Pull-in limit on the phase of an electromechanical phase shifter

Setting and conventions

A silicon nitride guide lies below a movable nitride membrane, with an evacuated gap g between the top face of the guide and the underside of the membrane. Two conducting films form the actuator. One lies beside the guide, with its top face level with the top face of the guide. The other is set flush into the underside of the membrane and faces the first. The separation of the films is then the optical gap g itself.

The membrane moves as a rigid plate, parallel to the guide, on a linear spring of stiffness k. At zero voltage the gap is g₀. The field between the films is taken as uniform over their area A, and the forces in the model are those of the spring and of this field, with damping when the membrane moves. Voltage control means that a source holds a chosen voltage V whatever the membrane does, and that V is raised slowly from zero.

The optical field varies as exp[i(βz − ωt)] with β = 2πn_eff/λ, where λ is the vacuum wavelength. A length L of guide under the membrane contributes the phase βL. The effective index is modelled as

n_eff(g) = n₀ + B exp(−g/d), with B > 0 and d > 0. (1)

The phase shift is counted from the rest position. With Φ = 2πLB/λ it is

Δφ(g) = Φ [exp(−g/d) − exp(−g₀/d)]. (2)

It is positive when the membrane moves towards the guide. The question is how large Δφ can be made under stable voltage control.

The numbers below belong to a model device with λ = 1550 nm, L = 100 µm, g₀ = 400 nm and A = 2000 µm². Its index amplitude B = 0.1, decay length d = 100 nm and stiffness k = 10 N/m are assumed values. They give Φ = 40.5 rad and g₀/d = 4.

Wrong attempt: the answer in W5 is false

W1. The films attract each other with the force ε₀AV²/(2g²), which at a fixed gap grows without bound as V grows.

W2. The spring pulls back with the force k(g₀ − g), which does not exceed kg₀ for gaps between 0 and g₀.

W3. A rising voltage therefore takes the gap through every value from g₀ down to 0, and each gap is held by its own voltage.

W4. The index (1) rises as the gap falls, so the phase shift is largest in the limit g → 0.

W5. The limit on the phase shift is Δφ_wrong = Φ [1 − exp(−g₀/d)].

For the model device W5 gives 39.8 rad, or 6.33 full turns of phase.

The symptom

If each gap is held by its own voltage, that voltage can be calculated. Equating the two forces in W1 and W2 gives the balance voltage V_b(g):

V_b(g)² = 2k g² (g₀ − g)/(ε₀A). (3)

This expression vanishes at g = g₀, as it should, because the membrane rests there without a voltage. It also vanishes as g → 0. The attempt thus assigns its largest phase shift to a voltage that tends to zero, although zero voltage is also the setting for zero phase shift.

The model device shows the conflict at a finite gap. At g = 4 nm equation (3) asks for 0.0846 V, and equation (2) assigns to this gap a phase shift of 38.2 rad. The same voltage also balances the spring at a gap 0.0396 nm below g₀, where the phase shift is 2.94 × 10⁻⁴ rad. One voltage goes with two very different phases, so the voltage alone does not determine the phase, and W3 cannot be right.

The faulty line

W1 and W2 are correct. W4 is correct as a statement about the index, but it takes its range of gaps from W3. The fault is in W3. From the fact that a large voltage can overcome the spring, it concludes that the membrane can be held at every gap on the way down.

Two conditions are needed for holding a gap: the forces must balance there, and a small displacement must produce a force that restores the balance. W3 checks neither. The derivative of (3) shows where its picture breaks down:

dV_b²/dg = (2k/(ε₀A)) g (2g₀ − 3g). (4)

For g > 2g₀/3 the derivative is negative, and a smaller gap needs a larger voltage, as W3 supposes. For 0 < g < 2g₀/3 it is positive, and a smaller gap needs a smaller voltage. A membrane that moves inward from a balance in this lower range meets a voltage larger than its new position requires, and it is pulled further inward.

The mended derivation

Step 1: the energy at fixed voltage. The capacitance is C = ε₀A/g. The field stores CV²/2, while the source, having delivered the charge CV at voltage V, has lost the energy CV². The energy of spring, field and source together is, up to a constant,

U(g) = k(g₀ − g)²/2 − ε₀AV²/(2g). (5)

Its derivatives at fixed V are

U′(g) = −k(g₀ − g) + ε₀AV²/(2g²), (6)

U″(g) = k − ε₀AV²/g³. (7)

The condition U′ = 0 reproduces the balance (3).

Step 2: the stability test. Let the membrane have mass m and damping coefficient γ > 0, so that m g̈ + γ ġ = −U′(g). A small displacement δ from a balance obeys m δ̈ + γ δ̇ + U″δ = 0. It dies out if U″ > 0. If U″ < 0, one of its two exponential solutions grows. Inserting V² from (3) into (7) gives

U″ = k − 2k(g₀ − g)/g = k(3g − 2g₀)/g. (8)

A balance is therefore stable for g > 2g₀/3 and unstable for g < 2g₀/3.

Step 3: the end point. At g = 2g₀/3 the second derivative vanishes, and the third derivative U‴ = 3ε₀AV²/g⁴ is positive. The force on a small displacement is then −U‴δ²/2 to leading order. It points towards the guide for either sign of δ, so a membrane displaced inward is driven further inward. The end point itself is not stable.

Step 4: the path of the membrane. At V = 0 the membrane rests at g₀. By (4), V_b rises steadily as the gap falls from g₀ to 2g₀/3. A slowly rising voltage therefore takes the membrane continuously through the stable gaps, up to the pull-in voltage

V_PI = V_b(2g₀/3) = √[8k g₀³/(27ε₀A)]. (9)

Above V_PI there is no balance left. The net force towards the guide can be written

ε₀AV²/(2g²) − k(g₀ − g) = ε₀A [V² − V_b(g)²]/(2g²), (10)

and for V > V_PI it is positive at every gap between 0 and g₀, because V_PI is the largest value of V_b there. The membrane is driven towards contact. It passes through the gaps below 2g₀/3 without being held at any of them.

Step 4 can be followed on the balance voltage (3) of the model device, plotted against g/g₀ for g₀ = 400 nm, k = 10 N/m and A = 2000 µm². From the rest position at the right, the curve climbs as the gap falls, reaches V_PI at g = 2g₀/3 and then returns to zero towards contact. Each voltage between 0 and V_PI meets the curve twice, at a stable gap to the right of the vertical line and at an unstable one to its left.

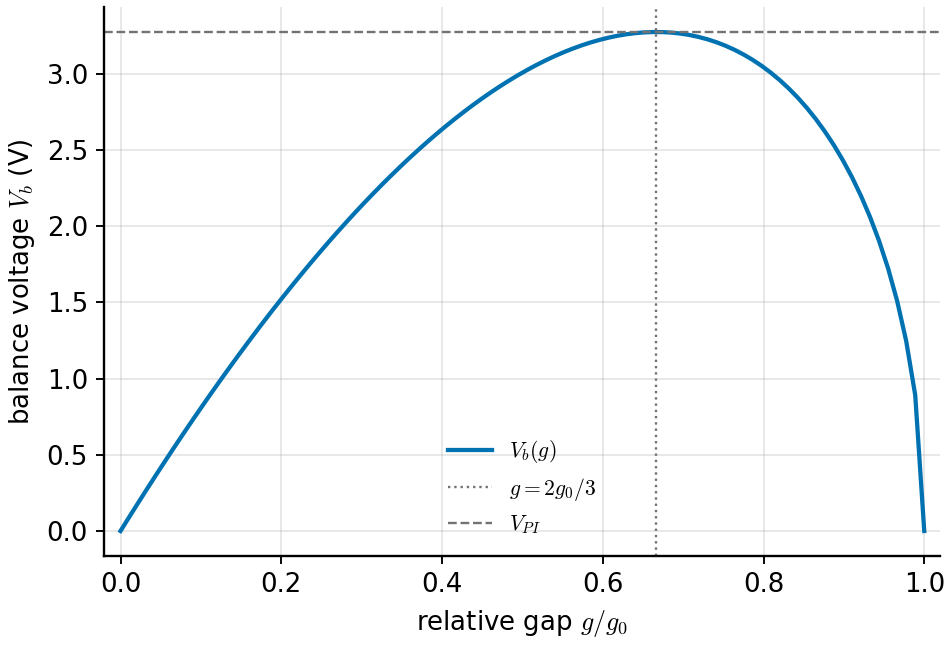

Step 5: the phase. The gaps under stable voltage control are 2g₀/3 < g ≤ g₀. Since (2) rises as g falls, its least upper bound on this range is its value at g = 2g₀/3:

Δφ_max = (2πLB/λ) exp(−g₀/d) [exp(g₀/(3d)) − 1]. (11)

Every phase shift from 0 up to this bound can be set, and the bound itself is approached but not held. Neither k nor A appears in (11). They fix the voltage at which the limit is met, while the limit itself follows from the travel g₀/3 and the index profile.

For the model device pull-in occurs at g = 267 nm and V_PI = 3.27 V. The limit is Δφ_max = 2.07 rad.

The size of the error

With s = exp(g₀/(3d)), the ratio of the wrong limit to the right one is (s³ − 1)/(s − 1). Division gives

Δφ_wrong/Δφ_max = 1 + exp(g₀/(3d)) + exp(2g₀/(3d)). (12)

Both exponentials exceed 1 for g₀ > 0, so the slip overstates the limit by a factor greater than 3 for every rest gap and every decay length. The factor grows with g₀/d. Pull-in removes the last two thirds of the gap, and because the index (1) is steepest there, this stretch contributes more than two thirds of the phase in W5.

In the model device the factor is 19.2, and the excess is 37.7 rad. The error changes the verdict on the device. The attempt promises several full turns, whereas the true limit lies below π, so under stable voltage control this device cannot serve as a phase shifter with a range of π.

The error carries over to the length. At fixed gaps the phase shift is proportional to L. From W5 a length of 7.89 µm would suffice for a limit of π. Equation (11) requires 151 µm, and slightly more if the phase π is to be held at a stable gap.

How the phase approaches its limit

Let v = V/V_PI and u = g/g₀. Dividing (3) by the square of (9) gives the balance condition

u²(1 − u) = 4v²/27. (13)

Put u = 1/3 + (2/3) cos θ. The identity 4cos³θ − 3cos θ = cos 3θ turns (13) into cos 3θ = 1 − 2v², which θ = (2/3) arcsin v satisfies. The stable gap is therefore

g = g₀ {1/3 + (2/3) cos[(2/3) arcsin v]}, 0 ≤ v < 1. (14)

It equals g₀ at v = 0 and tends to 2g₀/3 as v → 1, which identifies it as the stable branch. With (2) it gives the phase at each voltage. For the model device:

V/V_PI | V in V | g in nm | Δφ in rad | Δφ/Δφ_max
0.5 | 1.64 | 384 | 0.130 | 0.0625
0.8 | 2.62 | 351 | 0.474 | 0.228
0.9 | 2.95 | 329 | 0.766 | 0.370
0.99 | 3.24 | 288 | 1.54 | 0.741
limit 1 | 3.27 | 267 | 2.07 | 1

At V/V_PI = 0.9 the phase shift is still less than half of its limit, although the membrane has covered more than half of its stable travel. The index (1) responds more weakly in that part of the travel than in the rest.

Close to pull-in, the flat maximum of V_b sets the approach to the limit. Expanding (13) about u = 2/3 gives 1 − v = (27/8)(u − 2/3)² to leading order, so that u − 2/3 = √[8(1 − v)/27]. The missing phase is then, to leading order as v → 1,

Δφ_max − Δφ = Φ (g₀/d) exp(−2g₀/(3d)) √[8(1 − v)/27]. (15)

A square root in 1 − v means that the slope dΔφ/dV grows without bound as V approaches V_PI. A margin in voltage therefore costs a disproportionate share of the phase. If the model device is to reach π at V/V_PI = 0.9, its length must be 410 µm. This length holds even if k and A change with L, because (14) contains them through V_PI alone.

The rest gap that gives the largest limit

The two formulas also disagree about design. At fixed L, B, d and λ, the wrong limit W5 rises with g₀ without a maximum, so it recommends a wide rest gap. The right limit has an optimum. With w = exp(−g₀/(3d)), equation (11) becomes

Δφ_max = Φ w²(1 − w). (16)

The derivative Φ w(2 − 3w) vanishes for 0 < w < 1 at w = 2/3, where it changes from positive to negative as w rises. The best rest gap and the corresponding limit are

g₀ = 3d ln(3/2), Δφ_best = 4Φ/27 = 8πLB/(27λ). (17)

A smaller rest gap leaves too little travel. A larger one puts the travel where the index responds weakly.

For the assumed d the best rest gap is 122 nm, and the limit rises to 6.01 rad at the original length, which is above π. At unchanged k and A, equation (9) puts the pull-in voltage of this design at 0.549 V. The factor (12) falls to 1 + 3/2 + 9/4 = 19/4, so the slip still overstates the limit at the optimum.

Where the picture in W3 does hold

The range of stable gaps depends on what the source holds fixed. Suppose that the films are isolated with charges ±Q and that no other capacitance is connected to them. The energy is then

U_Q(g) = k(g₀ − g)²/2 + Q²g/(2ε₀A). (18)

The balance condition is Q² = 2ε₀Ak(g₀ − g), and the second derivative is k, which is positive at every gap. The charge needed rises steadily as the gap falls, and each gap between 0 and g₀ is held by its own charge. In this model W5 is the least upper bound on the phase shift under charge control.

The difference lies in the force. At fixed charge it is Q²/(2ε₀A), independent of the gap. At fixed voltage it grows as 1/g², and at g = 2g₀/3 its growth with displacement matches that of the spring force. Under voltage control the limit on the phase shift is therefore (11).